## Acoustic-phonon mobility of a 3C-SiC inversion channel, read backwards

**The data.** These acoustic-phonon-limited mobilities at $T$ = 200 K are made for the exercise. Each has an independent relative standard error $\sigma$ = 1%; the electron densities $n$ are taken as error-free.

| $i$ | $n_i$ (cm⁻²) | $\mu_i$ (cm²/(V s)) |
|---|---|---|
| 1 | 5 × 10¹¹ | 3200 |
| 2 | 2 × 10¹² | 2520 |
| 3 | 4 × 10¹² | 2100 |

Sought are the deformation potential $D_{ac}$ and the depletion sheet density $N_{dep}$, both taken independent of $n$.

**The model.** Electrons of charge $-q$ occupy one parabolic subband, isotropic in the plane, behind an infinite barrier at $z=0$. We assume a confinement mass $m_z$ = 0.7 $m_e$, in-plane conductivity and density-of-states masses $m_c=m_d$ = 0.25 $m_e$, permittivity $\varepsilon$ = 10 $\varepsilon_0$, density $\rho$ = 3200 kg/m³ and longitudinal sound velocity $v_l$ = 12 km/s. The inferred values belong to this model.

**Where 11/32 comes from.** The Fang–Howard function $\psi=\sqrt{b^3/2}\,z\,e^{-bz/2}$ has $\langle z\rangle=3/b$. Take the potential energy as the depletion term $q^2N_{dep}z/\varepsilon$ plus the Hartree term $(q^2n/\varepsilon)\int_0^\infty\min(z,z')\,\psi^2(z')\,dz'$. The latter averages to $33q^2n/(16\varepsilon b)$ and is halved to count each pair once. The energy per electron,

$$E=\frac{\hbar^2b^2}{8m_z}+\frac{3q^2}{\varepsilon b}\left(N_{dep}+\kappa n\right),\qquad \kappa=\frac{11}{32},$$

is least at

$$b^3=B\,(N_{dep}+\kappa n),\qquad B=\frac{12m_zq^2}{\varepsilon\hbar^2}.$$

**Where 16/3 comes from.** Assume elastic, unscreened, intravalley scattering by bulk longitudinal phonons in equipartition. Absorption and emission each contribute a squared coupling $D_{ac}^2k_BT/(2\rho v_l^2V)$ in a volume $V$. By Parseval's theorem, summing over the normal phonon wave number gives the factor $\int_0^\infty\psi^4dz=3b/16$. Spin and valley are conserved, so the final density of states is $m_d/(2\pi\hbar^2)$. The golden rule gives

$$\frac1\tau=\frac{2\pi}{\hbar}\,\frac{D_{ac}^2k_BT}{\rho v_l^2}\,\frac{3b}{16}\,\frac{m_d}{2\pi\hbar^2}.$$

The scattering is isotropic and independent of energy, so $\tau$ is the momentum relaxation time at any degeneracy:

$$\mu_{ac}=\frac{q\tau}{m_c}=\frac{16q\hbar^3\rho v_l^2}{3b\,m_cm_dD_{ac}^2k_BT}\propto(N_{dep}+\kappa n)^{-1/3}.$$

**Cube before inverting.** With $A=3m_cm_dk_BT/(16q\hbar^3\rho v_l^2)$,

$$\mu_{ac}^{-3}=A^3BD_{ac}^6\,(N_{dep}+\kappa n)$$

is a straight line in $n$. The outer points, with $r=(\mu_1/\mu_3)^3$ = 3.54, give

$$D_{ac}=\left[\frac{\mu_3^{-3}-\mu_1^{-3}}{A^3B\kappa(n_3-n_1)}\right]^{1/6},\qquad N_{dep}=\kappa\,\frac{n_3-rn_1}{r-1}.$$

Hence $D_{ac}$ = 20.0 eV and $N_{dep}$ = 3.0 × 10¹¹ cm⁻². They predict $\mu_2$ = 2504 cm²/(V s), within one standard error of the unused datum.

**How errors carry through.** Put $\eta_i=\delta\mu_i/\mu_i$. To first order, $\delta(\mu_i^{-3})=-3\eta_i\mu_i^{-3}$ and $\delta r=3r(\eta_1-\eta_3)$, so

$$\frac{\delta D_{ac}}{D_{ac}}=\frac{\eta_1-r\eta_3}{2(r-1)},\qquad \delta N_{dep}=-\frac{3r\kappa(n_3-n_1)}{(r-1)^2}\,(\eta_1-\eta_3).$$

Independent errors add in quadrature:

$$\frac{\sigma_D}{D_{ac}}=\frac{\sqrt{1+r^2}}{2(r-1)}\,\sigma,\qquad \sigma_N=\frac{3\sqrt2\,r\kappa(n_3-n_1)}{(r-1)^2}\,\sigma.$$

Thus $\sigma_D$ = 0.14 eV (0.72%) and $\sigma_N$ = 2.8 × 10¹⁰ cm⁻² (9.3%): the relative error of $N_{dep}$ is more than ten times larger. The correlation coefficient of the two estimates is $-(1+r)/\sqrt{2(1+r^2)}$ = −0.87, so an overestimate of the coupling tends to accompany an underestimate of the depletion charge.

The plot below shows $\mu_{ac}^{-3}$ at $T$ = 200 K, in units of the tabulated $\mu_1^{-3}$, with the three data, the line through the outer points, and the two lines obtained when $\mu_1$ and $\mu_3$ are shifted by 1% in opposite directions. The slope is proportional to $D_{ac}^6$, and the central line, extrapolated to unphysical negative densities, reaches zero at $n=-N_{dep}/\kappa$ = −8.8 × 10¹¹ cm⁻². The steepest line crosses zero closest to $n=0$, so it pairs a larger $D_{ac}$ with a smaller $N_{dep}$.

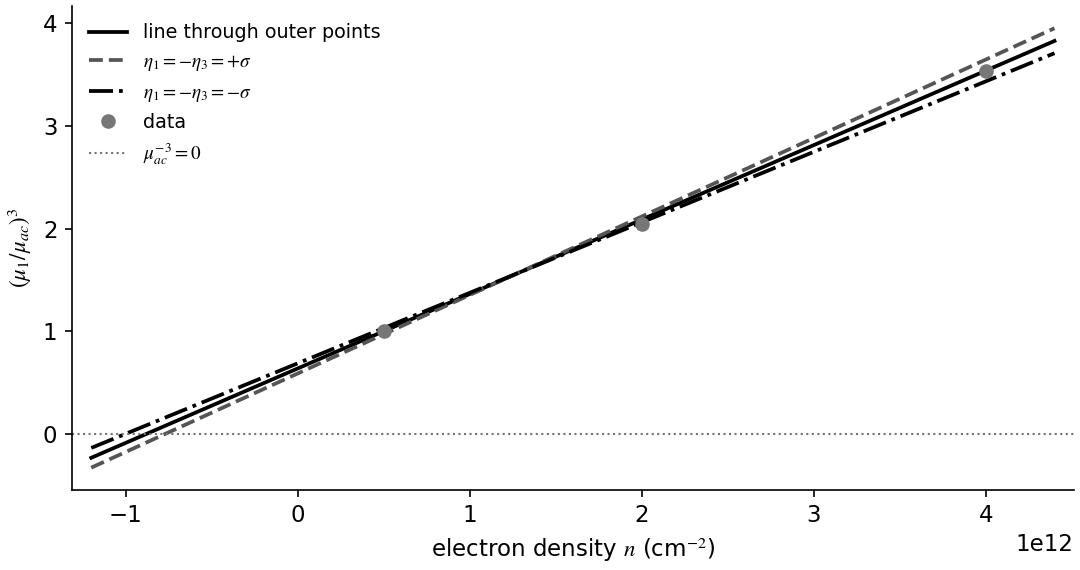

**What the line cannot reveal.** A common calibration error $\eta_1=\eta_3=\eta$ leaves $N_{dep}$ unchanged and shifts $D_{ac}$ by the fraction $-\eta/2$. The assumed parameters likewise drop out of $N_{dep}$, whereas the inferred $D_{ac}$ scales as $v_l\,\rho^{1/2}(m_cm_d)^{-1/2}(\varepsilon/m_z)^{1/6}$. Their errors are therefore additional to $\sigma_D$.